Student: A rectangular beam of width b and height h has a perimeter 2(b + h) and a cross-section bh. If its skin has a surface modulus Es and its core a Young's modulus E, the skin should raise the apparent modulus by the factor 1 + (Es/E)(2/h + 2/b). That is skin divided by core, and I see no reason for bending to differ from stretching.

Lecturer: Your factor is the one for stretching. For bending through the height, the term 2/h becomes 6/h. The two results to be derived are

E_T = E [1 + (Es/E)(2/h + 2/b)]   (tension)
E_B = E [1 + (Es/E)(6/h + 2/b)]   (bending)

Both follow from one energy, so the difference will have to come out of the geometry. First the axes. Let x run along the beam, y along the width and z along the height, with y = z = 0 at the centre of the section. The top and bottom faces lie at z = ±h/2 and have width b. The side faces lie at y = ±b/2 and have height h. The beam bends in the x–z plane, with deflection w(x) counted positive towards +z.

Student: And what do you assume about the material?

Lecturer: Four premises.

(1) The core is homogeneous and fills the whole rectangle b × h. At axial strain ε it stores the energy Eε²/2 per unit volume.

(2) The skin has no thickness and is bonded to the core, so it has the core's strain at each point of the surface. It stores the energy τ₀ε + Esε²/2 per unit reference area. Its axial surface stress is the derivative of this, τ = τ₀ + Esε. The constants τ₀ and Es are the same on all four faces.

(3) Plane sections stay plane and normal to the beam axis, and strains and slopes are small. The axial strain is then ε = e − κz, where e is the strain of the axis and κ = w″ its curvature. The minus sign says that a beam curving upwards is shortened at its top.

(4) Axial strain is the one source of stored energy in the model. Shear and the work done on lateral strains are left out.

Student: I object to premise (2). How can something without thickness have a modulus?

Lecturer: Because Es is an excess per unit area. Suppose the surface region is a layer of thickness t with Young's modulus E_L. Premise (1) has already assigned the modulus E to that region, since the core fills the whole rectangle. What remains to be added is (E_L − E)t, and this is Es. Its unit is that of a modulus times a length, N/m, and Es/E is a length. The sign follows too: a layer stiffer than the core gives Es > 0, and a softer one gives Es < 0.

Student: So b and h must be the outer dimensions.

Lecturer: Yes, that is part of the convention. If you assigned the core a smaller rectangle, the same layer would need a different Es.

Now the energy of the core per unit length of beam:

U_core = (E/2) ∫∫ (e − κz)² dy dz = (E/2) ∫∫ (e² − 2eκz + κ²z²) dy dz.

The integrals run over −b/2 < y < b/2 and −h/2 < z < h/2. The first term gives e² times the area A = bh. The second is odd in z and integrates to zero. The third gives κ² times

I = b ∫ z² dz = b · 2 · (h/2)³/3 = bh³/12.

Hence U_core = ½EAe² + ½EIκ².

Student: For the skin I would do the same around the perimeter.

Lecturer: Do so. You need three integrals around the outline, with s the length along it.

Student: The first is the perimeter, P = ∮ds = 2(b + h).

The second is ∮z ds. The top gives b · h/2, the bottom gives −b · h/2, and each side gives ∫z dz = 0. So the sum is zero.

The third is J = ∮z² ds. On the top and the bottom z² has the constant value h²/4, which gives 2 · b · h²/4 = bh²/2. Each side gives ∫z² dz = h³/12, and two of them give h³/6. So

J = bh²/2 + h³/6.

Lecturer: Now insert ε = e − κz into the skin's energy and integrate:

U_skin = τ₀ ∮(e − κz) ds + (Es/2) ∮(e − κz)² ds = τ₀Pe + ½EsPe² + ½EsJκ².

Both terms that contained ∮z ds have dropped out. The total energy per unit length is

U = τ₀Pe + ½(EA + EsP)e² + ½(EI + EsJ)κ².

Let N be the resultant axial force and M the bending moment. When e and κ change by de and dκ, they do the work N de + M dκ per unit length, and this equals dU. Therefore

N = ∂U/∂e = τ₀P + (EA + EsP)e,
M = ∂U/∂κ = (EI + EsJ)κ.

Student: Those are stiffnesses. Where is the apparent modulus?

Lecturer: It needs a definition. The apparent modulus is the one that a homogeneous beam without a skin, with the same b and h, would need for the same stiffness. Such a beam has dN/de = E_T A in tension and dM/dκ = E_B I in bending. Equating the stiffnesses gives

E_T = (EA + EsP)/A = E + Es P/A,
E_B = (EI + EsJ)/I = E + Es J/I.

The two ratios are

P/A = 2(b + h)/(bh) = 2/h + 2/b,
J/I = (bh²/2)/(bh³/12) + (h³/6)/(bh³/12) = 6/h + 2/b.

Taking out the factor E gives the two results stated at the start.

Student: The algebra works, but I still want a reason. The sides contribute 2/b in both cases. Why do they gain nothing from bending, when the top and bottom gain a factor of three?

Lecturer: Compare mean values of z², because bending energy is proportional to z². Over the core section the mean is I/A = h²/12. Over a side face it is (h³/12)/h, again h²/12. A side face samples the heights in the same proportions as the core does, so its weight relative to the core is the same as in stretching. On the top and bottom faces z² equals h²/4, three times the core's mean. That multiplies their term 2/h by three.

Student: Then the total surface effect in bending lies between one and three times that in tension?

Lecturer: Divide the two and see:

(E_B − E)/(E_T − E) = (6/h + 2/b)/(2/h + 2/b) = (3b + h)/(b + h).

For a square section this is 2. It approaches 3 when b/h grows without limit, and 1 when b/h tends to zero.

Student: I have another doubt. At the four edges a top face meets a side face. If the skin is really a thin layer, haven't you counted the corners twice?

Lecturer: Test it with a layer of finite thickness t inside the outline. Give it the modulus E + Es/t, so that its excess times its thickness is Es. The region inside the layer is a rectangle b − 2t wide and h − 2t high. The layer's second moment is therefore the outer one minus the inner one, and the bending stiffness is

D(t) = EI + (Es/t) [bh³ − (b − 2t)(h − 2t)³]/12.

Here each corner is counted once. Expand the cube:

(h − 2t)³ = h³ − 6h²t + 12ht² − 8t³.

Multiply by b − 2t and subtract from bh³:

bh³ − (b − 2t)(h − 2t)³ = (6bh² + 2h³)t − 12h(b + h)t² + terms in t³ and t⁴.

Dividing by 12t gives

D(t) = EI + Es [bh²/2 + h³/6 − h(b + h)t + terms in t² and t³].

As t goes to zero, the bracket becomes J. A corner square has the area t², and its excess modulus is Es/t, so its contribution vanishes in proportion to t.

Student: All right. Now the surface stress τ₀. You carried it along, and then it disappeared from both moduli. A skin under tension ought to do something.

Lecturer: It does: it changes the length of a free beam. If no axial force acts, N = 0, and the first of our two force laws gives

e₀ = −τ₀P/(EA + EsP).

With EA + EsP > 0, a positive τ₀ shortens the beam. The slope dN/de is unaffected, because τ₀P is a constant in N. The moment does not contain τ₀ either, because ∮z ds = 0: the pull of the top face about the axis cancels that of the bottom face.

Student: I don't accept that yet. Bend the beam, and the stretched skin is curved. A curved string under tension T pushes sideways with a force Tκ per unit length. So the skin should load the beam, and that load grows with the curvature like an extra stiffness.

Lecturer: The sideways force of the skin is there. But include the core, which is curved as well. In the relaxed beam the skin carries the axial force (τ₀ + Es e₀)P and the core carries EAe₀. To first order in κ, the two push sideways with the forces

(τ₀ + Es e₀)Pκ and EAe₀κ

per unit length. Their sum is [τ₀P + (EA + EsP)e₀]κ. The bracket is N at e = e₀, which is zero. The compressed core pushes back as strongly as the stretched skin pushes.

Student: And if the beam cannot relax?

Lecturer: If both ends are held so that e = 0, the resultant is N = τ₀P, and the sideways force τ₀Pκ remains. A deflection test would then respond to that force as well as to the bending stiffness. For this reason I add a fifth premise for the test that we discuss next: one end of the beam is free, so that N = 0.

Student: A cantilever, then. How does E_B appear in what one reads off?

Lecturer: Clamp the beam at x = 0 and apply a force f towards +z at the free end x = L. Write D = EI + EsJ = E_B I. The moment at x is f(L − x), so

Dw″ = f(L − x).

The clamp requires w(0) = 0 and w′(0) = 0. Integrating once and then again gives

Dw′ = f(Lx − x²/2),
Dw = f(Lx²/2 − x³/6).

At the free end w(L) = fL³/(3D). The spring constant is k = f/w(L) = 3E_B I/L³. With I = bh³/12 this can be solved for the apparent modulus:

E_B = 4kL³/(bh³).

This is the number that you obtain if you evaluate the test with the formula for a homogeneous beam.

Student: Suppose I have such a number. I don't know E and Es separately, so one equation won't do.

Lecturer: Add a tensile test on the same beam and subtract:

E_B − E_T = Es(6/h − 2/h) = 4Es/h.

The width has cancelled. So

Es = h(E_B − E_T)/4,

and E = E_T − Es(2/h + 2/b) then follows.

Student: Couldn't I turn the beam on its side instead and bend it again?

Lecturer: You can, unless its section is square. Turning it exchanges b and h, so the second bending modulus is E_B′ = E + Es(6/b + 2/h). The difference is

E_B − E_B′ = 4Es(1/h − 1/b).

For b = h it is zero, and the second test repeats the first.

Student: One premise still looks weak to me. Why should the top of a belt have the same surface modulus as its sides? They can be different crystal faces.

Lecturer: Then drop that part of premise (2). Let the top and bottom share the surface modulus E₁ and the two sides share E₂. If τ₀ is still the same on all faces, the terms with ∮z ds vanish as before. The quadratic terms with a factor z vanish too, since the top cancels the bottom and each side integral is zero by itself. Each face keeps its own term:

E_T = E + 2E₁/h + 2E₂/b,
E_B = E + 6E₁/h + 2E₂/b.

The difference is now 4E₁/h. The pair of tests on one beam gives the surface modulus of the top and bottom faces. With E₁ = E₂ = Es we are back at the earlier result.

Student: And if Es is negative? Make h small enough, and your E_B becomes negative.

Lecturer: The energy tells you where to stop. A stable straight beam needs a minimum of U, so the coefficients of e² and κ² must both be positive. Dividing them by A and I turns this into E_T > 0 and E_B > 0. For Es < 0 the second condition reads

|Es|/E < 1/(6/h + 2/b).

Since 6/h + 2/b is larger than 2/h + 2/b, this condition implies the one for tension. A set of dimensions that violates it lies outside the premises of the model.

Student: Then let me see the numbers for a zinc oxide nanobelt.

Lecturer: We take a model belt that stands in for one. Its core has an assumed Young's modulus E = 140 GPa, and all four faces have an assumed surface modulus Es = 50 N/m. What we obtain belongs to this model and is no measured property of zinc oxide. The belt is b = 100 nm wide, h = 20 nm high and L = 1000 nm long. It is clamped at one end and bends through its height.

The length Es/E is 0.357 nm. The geometric factors are

2/h + 2/b = 0.120 nm⁻¹,
6/h + 2/b = 0.320 nm⁻¹.

Multiplying by Es/E gives the relative increases, 4.29 per cent in tension and 11.4 per cent in bending. The apparent moduli are

E_T = 146.0 GPa,
E_B = 156.0 GPa.

Both apparent moduli rise as the belt is made thinner, and the one for bending rises faster. They are plotted against the height h, with b = 100 nm, E = 140 GPa and Es = 50 N/m held fixed, and the horizontal line marks the modulus of the core.

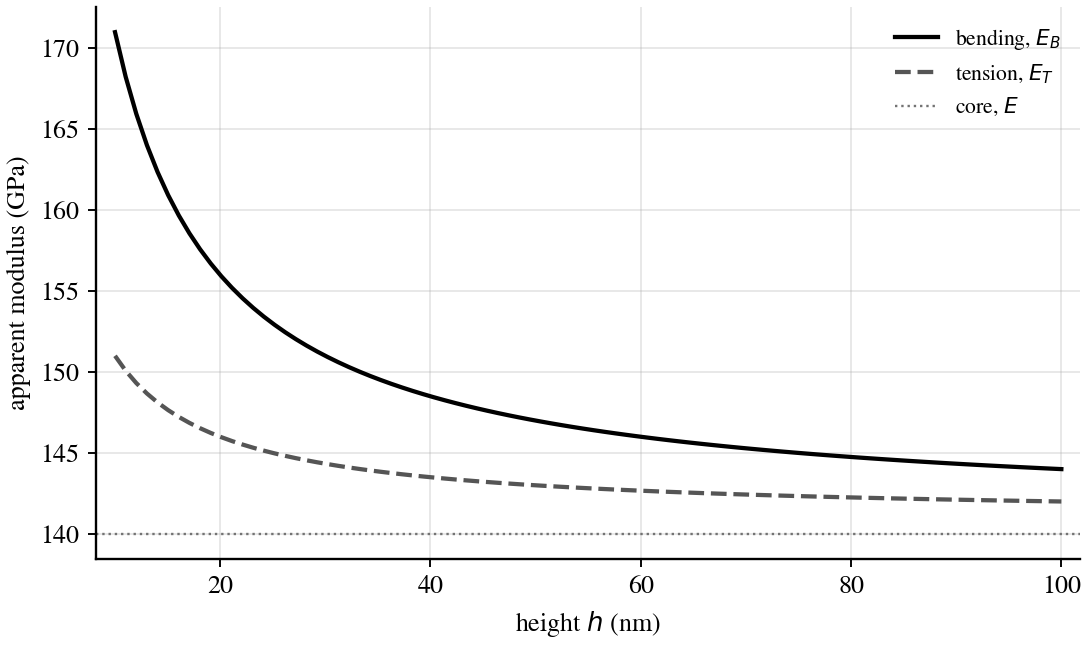

Student: And the spring constant?

Lecturer: The second moment is I = bh³/12 = 6.67 × 10⁴ nm⁴. With k = 3E_B I/L³ we get k = 0.03120 N/m. Without the skin the same belt would have 0.02800 N/m.

Student: Is a real force compatible with your small slopes?

Lecturer: Take f = 10⁻⁹ N. The free end moves by f/k = 32.1 nm. The largest slope is at the free end, w′(L) = fL²/(2D) = 0.0481. The largest bending strain is at the clamp, on the top and bottom faces, where it has the magnitude fLh/(2D) = 9.62 × 10⁻⁴. The slope is below one tenth and the strain below one hundredth.

Student: Now let me use my first formula on the bending test and see what it costs me. I know E, and I read off E_B.

Lecturer: You would set E_B − E equal to Es(2/h + 2/b) and solve for Es. The result would be 133 N/m instead of 50 N/m, too large by the factor (3b + h)/(b + h) = 2.67. With the correct pair of formulas, h(E_B − E_T)/4 returns 50 N/m, the value put into the model.